# Resonant phonon scattering by stress-split acceptors

## 1. Premises and conventions

- The crystal has volume $\Omega$, mass density $\rho$ and $N$ neutral acceptors per volume. The acceptors scatter independently.
- Phonons belong to an isotropic medium with $\omega=v_\lambda q$. The branch index is $\lambda=L$ (one polarisation, $g_L=1$) or $\lambda=T$ (two polarisations, $g_T=2$).
- Each acceptor binds one hole. The kept states are four: one envelope $\phi(r)=e^{-r/a}/\sqrt{\pi a^3}$ times the states of an angular momentum $J=3/2$ (in units of $\hbar$).
- The hole couples to the strain $\varepsilon_{ab}$ through one deformation potential $\Xi$:
$$H_\varepsilon=\Xi\sum_{ab}\varepsilon_{ab}Q_{ab},\qquad Q_{ab}=\tfrac12(J_aJ_b+J_bJ_a)-\tfrac54\delta_{ab}.$$
- A static uniaxial stress of magnitude $X$ acts along the cubic axis $z$.
- The phonon is detuned: $|\hbar\omega-E|$ is much larger than the widths of the levels, where $E$ is the splitting found below.
- $\Xi$, $\rho$ and the hole mass $m^*$ that sets $a$ are assumed parameters of the model.

## 2. Five anticommuting matrices

Define
$$G_1=\frac{J_yJ_z+J_zJ_y}{\sqrt3},\quad G_2=\frac{J_zJ_x+J_xJ_z}{\sqrt3},\quad G_3=\frac{J_xJ_y+J_yJ_x}{\sqrt3},$$
$$G_4=\frac{J_x^2-J_y^2}{\sqrt3},\quad G_5=J_z^2-\tfrac54.$$
Multiplying out the $4\times4$ matrices gives $G_iG_j+G_jG_i=2\delta_{ij}$.

For any symmetric tensor $s_{ab}$, $\sum_{ab}s_{ab}Q_{ab}=\sum_i c_iG_i$ with
$$c_1=\sqrt3\,s_{yz},\quad c_2=\sqrt3\,s_{zx},\quad c_3=\sqrt3\,s_{xy},$$
$$c_4=\tfrac{\sqrt3}{2}(s_{xx}-s_{yy}),\quad c_5=s_{zz}-\tfrac12(s_{xx}+s_{yy}).$$
The trace of $s$ drops out because $\sum_aQ_{aa}=J^2-\tfrac{15}{4}=0$. With $\tilde s$ the traceless part of $s$, $\sum_ic_i^2=\tfrac32\,\mathrm{tr}\,\tilde s^2$.

**Static splitting.** Hooke's law for a cubic crystal gives $\sigma_{zz}-\sigma_{xx}=(C_{11}-C_{12})(\varepsilon_{zz}-\varepsilon_{xx})$. Here $|\sigma_{zz}|=X$ and $\sigma_{xx}=0$. The static Hamiltonian is $\Xi(\varepsilon_{zz}-\varepsilon_{xx})G_5$. Since $G_5$ has the eigenvalues $\pm1$, each twice, the quartet becomes two doublets separated by
$$E=\frac{2|\Xi|X}{C_{11}-C_{12}}.$$

$G_5$ is a multiple of the unit matrix inside each doublet. $G_1,\dots,G_4$ anticommute with $G_5$, so they connect one doublet to the other.

## 3. Coupling to one phonon

The displacement field is
$$\mathbf u(\mathbf r)=\sum_{\mathbf q\lambda}\sqrt{\frac{\hbar}{2\rho\Omega\omega}}\;\mathbf e\left(b\,e^{i\mathbf q\cdot\mathbf r}+b^\dagger e^{-i\mathbf q\cdot\mathbf r}\right)$$
with real unit polarisation vectors $\mathbf e$. Its strain has the tensor $s_{ab}=\tfrac12(n_ae_b+n_be_a)$, where $\mathbf n=\mathbf q/q$.

Averaging the plane wave over the envelope gives the form factor
$$f(q)=\frac{4}{a^3}\int_0^\infty r^2e^{-2r/a}\,\frac{\sin qr}{qr}\,dr=\left(1+\frac{q^2a^2}{4}\right)^{-2}.$$

With the acceptor at the origin, the coupling is therefore
$$V=\sum_{\mathbf q\lambda}iM\,S\,(b-b^\dagger),\qquad M=\Xi\,q f(q)\sqrt{\frac{\hbar}{2\rho\Omega\omega}},\qquad S=\sum_ic_iG_i.$$
An acceptor elsewhere adds a phase to each matrix element, which cancels in the rate.

## 4. Second-order amplitude

A phonon $\mathbf q$ with occupation $n$ is absorbed, and a phonon $\mathbf q'$ with occupation $n'$ is emitted. The hole ends in its initial doublet, so $\omega'=\omega$. Let the other doublet lie at energy $\Delta$ relative to the initial one: $\Delta=E$ for a hole starting in the lower doublet and $\Delta=-E$ for the upper.

There are two orders of events.

- Absorption first: the energy denominator is $\hbar\omega-\Delta$ through the other doublet, and $\hbar\omega$ through the same doublet.
- Emission first: the denominators are $-\hbar\omega-\Delta$ and $-\hbar\omega$.

Paths through the same doublet use $c_5G_5$ twice. These factors are numbers there, so the two orders cancel: $1/\hbar\omega-1/\hbar\omega=0$. A path that uses $G_5$ once ends in the other doublet and is not elastic.

From here on $S$, $S'$, $c$ and $c'$ contain the four components $i=1,\dots,4$. The phases multiply to $(i)(-i)=1$, and
$$A=MM'\sqrt{n(n'+1)}\left[\frac{S'S}{\hbar\omega-\Delta}-\frac{SS'}{\hbar\omega+\Delta}\right].$$

Write $d=\sum_{i\le4}c_ic'_i$ and $K=\tfrac12(S'S-SS')$. The anticommutation rule gives $S'S=d+K$ and $SS'=d-K$. Hence
$$A=2MM'\sqrt{n(n'+1)}\;\frac{\Delta\,d+\hbar\omega\,K}{(\hbar\omega)^2-\Delta^2}.$$

**Sum over the final doublet.** $K$ commutes with $G_5$, so it stays in the doublet, and $K^\dagger=-K$. Also
$$(d+K)(d-K)=S'SSS'=c^2c'^2,$$
where $c^2=\sum_{i\le4}c_i^2$ and likewise for $c'^2$. Thus $K^\dagger K=c^2c'^2-d^2$. The cross terms in $A^\dagger A$ cancel:
$$\sum_{\rm final}|A|^2=4M^2M'^2n(n'+1)\,\frac{E^2d^2+(\hbar\omega)^2(c^2c'^2-d^2)}{[(\hbar\omega)^2-E^2]^2}.$$

This holds for every initial state of either doublet. The thermal populations $p_m$ of the four states therefore enter as $\sum_mp_m=1$, and the splitting leaves no population factor in the elastic rate.

## 5. Angular averages

A rotation mixes the five $c_i$ irreducibly and preserves $\sum_ic_i^2$. The average over directions and polarisations is therefore $\langle c_ic_j\rangle=\kappa_\lambda\delta_{ij}$, with $5\kappa_\lambda=\tfrac32\mathrm{tr}\,\tilde s^2$.

- Longitudinal: $\mathrm{tr}\,\tilde s^2=\tfrac23$, so $\kappa_L=\tfrac15$.
- Transverse: $\mathrm{tr}\,\tilde s^2=\tfrac12$, so $\kappa_T=\tfrac3{20}$.

Averaging over the final phonon gives $\langle d^2\rangle=\kappa_{\lambda'}c^2$ and $\langle c'^2\rangle=4\kappa_{\lambda'}$. The numerator becomes
$$\kappa_{\lambda'}c^2\left[E^2+3(\hbar\omega)^2\right].$$
Averaging over the incident phonon then replaces $c^2$ by $4\kappa_\lambda$.

## 6. Relaxation rate

States of one doublet are equally populated, so forward and reverse transitions combine to $n(n'+1)-n'(n+1)=n-n'$. With all other modes in equilibrium, $n'$ equals the Planck value at $\omega$, and $\dot n=-(n-n')/\tau$.

Fermi's golden rule for $N\Omega$ acceptors needs two factors:
$$M^2=\frac{\Xi^2\hbar\omega f_\lambda^2}{2\rho\Omega v_\lambda^2},\qquad \sum_{\mathbf q'}\delta(\hbar\omega-\hbar\omega')=\frac{\Omega\,\omega^2}{2\pi^2\hbar v_{\lambda'}^3}\ \text{ per polarisation},$$
where $f_\lambda=f(\omega/v_\lambda)$. Inserting them,
$$\frac1{\tau_\lambda}=N\Omega\,\frac{2\pi}{\hbar}\sum_{\lambda'}g_{\lambda'}\frac{\Omega\omega^2}{2\pi^2\hbar v_{\lambda'}^3}\left(\frac{\Xi^2\hbar\omega}{2\rho\Omega}\right)^2\frac{f_\lambda^2f_{\lambda'}^2}{v_\lambda^2v_{\lambda'}^2}\;\frac{16\kappa_\lambda\kappa_{\lambda'}[E^2+3(\hbar\omega)^2]}{[(\hbar\omega)^2-E^2]^2}.$$
The volume cancels. The result is

$$\boxed{\frac1{\tau_\lambda}=\frac{4N\Xi^4\omega^4}{\pi\rho^2}\,\frac{\kappa_\lambda f_\lambda^2}{v_\lambda^2}\,B(\omega)\,\frac{E^2+3(\hbar\omega)^2}{[(\hbar\omega)^2-E^2]^2},\qquad B(\omega)=\sum_{\lambda'}\frac{g_{\lambda'}\kappa_{\lambda'}f_{\lambda'}^2}{v_{\lambda'}^5}}$$

**Consequences**

- *Form factor.* Scattering within one branch carries $F=f^4=(1+q^2a^2/4)^{-8}$. It falls to one half at $qa=2\sqrt{2^{1/8}-1}=$ 0.602 and to $2^{-8}$ at $qa=2$.
- *Low frequency.* For $\hbar\omega\ll E$ and $qa\ll1$ the last fraction tends to $1/E^2$, and the rate varies as $\omega^4$.
- *Above resonance.* For $\hbar\omega\gg E$ the last fraction tends to $3/(\hbar\omega)^2$. The rate then varies as $\omega^2$ times the form factors.
- *One coupling component.* If $c_1$ alone is kept, $K=0$ and the term in $(\hbar\omega)^2$ vanishes. The factor $4\kappa_\lambda\kappa_{\lambda'}[E^2+3(\hbar\omega)^2]$ becomes $\kappa_\lambda\kappa_{\lambda'}E^2$. Within one branch the rate is then proportional to $N\Xi^4\omega^4E^2F/[(\hbar\omega)^2-E^2]^2$.

## 7. Width of the levels

The detuning premise can be checked against one-phonon transitions between the doublets. Their golden-rule rate without thermal factors is $\Gamma_0$. Summing over the final doublet gives $c^2$, with average $4\kappa_\lambda$, so
$$\hbar\Gamma_0=2\pi\sum_\lambda g_\lambda\,\frac{\Omega\omega_E^2}{2\pi^2\hbar v_\lambda^3}\,M^2\,4\kappa_\lambda=\frac{2\Xi^2\omega_E^3}{\pi\rho}\,B(\omega_E),\qquad \omega_E=\frac E\hbar.$$
The upper doublet decays at $\Gamma_0(n_E+1)$ and the lower one is emptied at $\Gamma_0n_E$, with $n_E=1/(e^{E/k_BT}-1)$. The summed width is $w=\hbar\Gamma_0(2n_E+1)$.

## 8. Illustration: Ga acceptors in Ge under uniaxial stress

**Conditions.** $N=$ 10¹⁶ cm$^{-3}$, $X=$ 20 MPa along a cubic axis, $T=$ 4 K, and a transverse phonon with $\hbar\omega=$ 0.6 meV.

**Compiled values for Ge.** $C_{11}=$ 129 GPa, $C_{12}=$ 48 GPa and $C_{44}=$ 67 GPa (Råsander 2015); static dielectric constant $\epsilon_r=$ 16.2 (300 K, Ioffe Institute).

**Assumed model parameters.** $\Xi=$ 2 eV, $\rho=$ 5 g/cm$^3$, and $m^*=$ 0.2 $m_e$.

**Derived inputs.** The hydrogenic radius is $a=\epsilon_ra_0m_e/m^*$, with $a_0$ the Bohr radius. The isotropic phonon medium is given the Voigt-averaged moduli:
$$\rho v_T^2=\frac{C_{11}-C_{12}+3C_{44}}5,\qquad \rho v_L^2=\frac{3C_{11}+2C_{12}+4C_{44}}5.$$

| Quantity | Value |
|---|---|
| Splitting $E$ | 0.988 meV |
| Radius $a$ | 4.29 nm |
| Speed $v_T$ | 3.36 km/s |
| Speed $v_L$ | 5.48 km/s |
| $qa$ of the transverse phonon | 1.16 |
| $F$ for transverse-to-transverse scattering | 0.0971 |
| Summed level width $w$ | 0.020 meV |
| Detuning $E-\hbar\omega$ | 0.388 meV |

The width is less than a tenth of the detuning. The boxed formula gives
$$\frac1{\tau_T}=$$
7.92 × 10⁵ s$^{-1}$, which corresponds to a mean free path $v_T\tau_T$ of 4.24 mm for this process in the model.

The part of the rate that comes from $K$ is $3(\hbar\omega)^2/[E^2+3(\hbar\omega)^2]=$ 0.525. Keeping one coupling component would remove this part.

The phonon energy $\hbar\omega$ is varied below the resonance at $E=$ 0.988 meV, with the stress fixed at $X=$ 20 MPa and the acceptor density at $N=$ 10¹⁶ cm$^{-3}$. The plot shows the transverse relaxation rate $1/\tau_T$ with and without the part that comes from $K$. The two curves lie close together at low energy and separate as $\hbar\omega$ rises towards $E$.

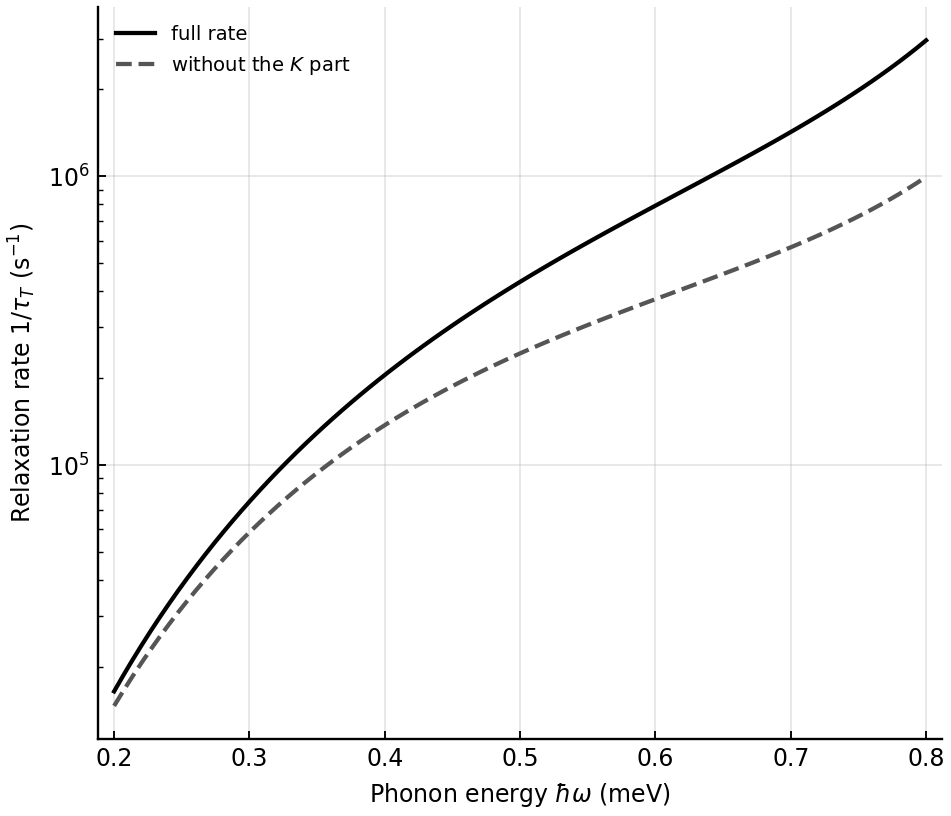

